Two films, each 30 nm thick, lie on surfaces that consume every precursor molecule reaching them. From time zero the vapour holds the outer face of each film at a fixed concentration $c_0$, which differs between the two. I want that concentration, but all we may do is count arrivals at the buried side. The curves are calculated for ideal diffusion, with one constant coefficient $D$ per film and nothing binding inside.

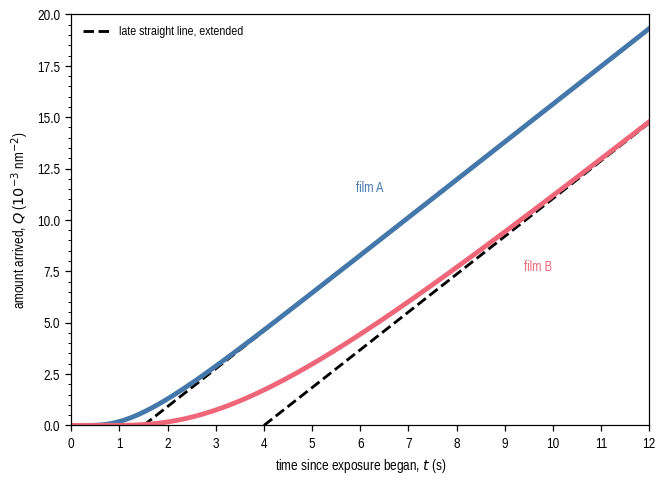

Start at the right, where both curves have become straight. Follow the dashed lines: they run parallel. Once the film has filled, the arrival rate is $Dc_0/L$, with $L$ the thickness, so equal slopes mean equal products $Dc_0$. However long we count out here, the slope won't split that product.

The filling will. Slide down the dashed lines to where they meet the time axis. That foot is the lag, $\theta = L^2/(6D)$. The concentration is absent because a film that holds twice as much also passes twice as much, and the delay stays the same.

For film A the foot stands at 1.5 s, so

$$D_A=\frac{(30\ \text{nm})^2}{6\times1.5\ \text{s}}=100\ \text{nm}^2/\text{s}.$$

Now read the foot for film B and put it into the same formula. You should land a little below 40 nm²/s.

With $D$ known, the slope gives up its secret. Film A climbs from about 8.3 to 19.3 on the vertical scale between 6 and 12 s, which is $1.83\times10^{-3}$ nm⁻² s⁻¹. Multiply by $L/D_A$ and you get $c_0\approx5.5\times10^{-4}$ nm⁻³. Film B has the same product with a smaller $D$, so its concentration must be larger by exactly the ratio of the two feet. The film that delivers later is the one that dissolves more.

But should we trust the lag? Permanent traps in film B could also push its late line to the right and leave the slope alone. So use the bend as well. If each film has just one $D$ and the slopes agree, the red curve must be the blue one enlarged from the origin, by the ratio of the feet in both directions. Take the blue curve at 3 s, height about 2.9. Enlarge both numbers, go to that point, and see whether red passes through it. Then try a point lower in the bend. Traps that fill once and for all would not preserve this shape.

One kind of binding does pass the test: fast, reversible binding, in proportion to the free concentration. It slows the spreading and raises the stored amount by the same factor. In a real film, then, the $c_0$ you extract this way counts everything the film holds at its outer face, free molecules and briefly held ones together.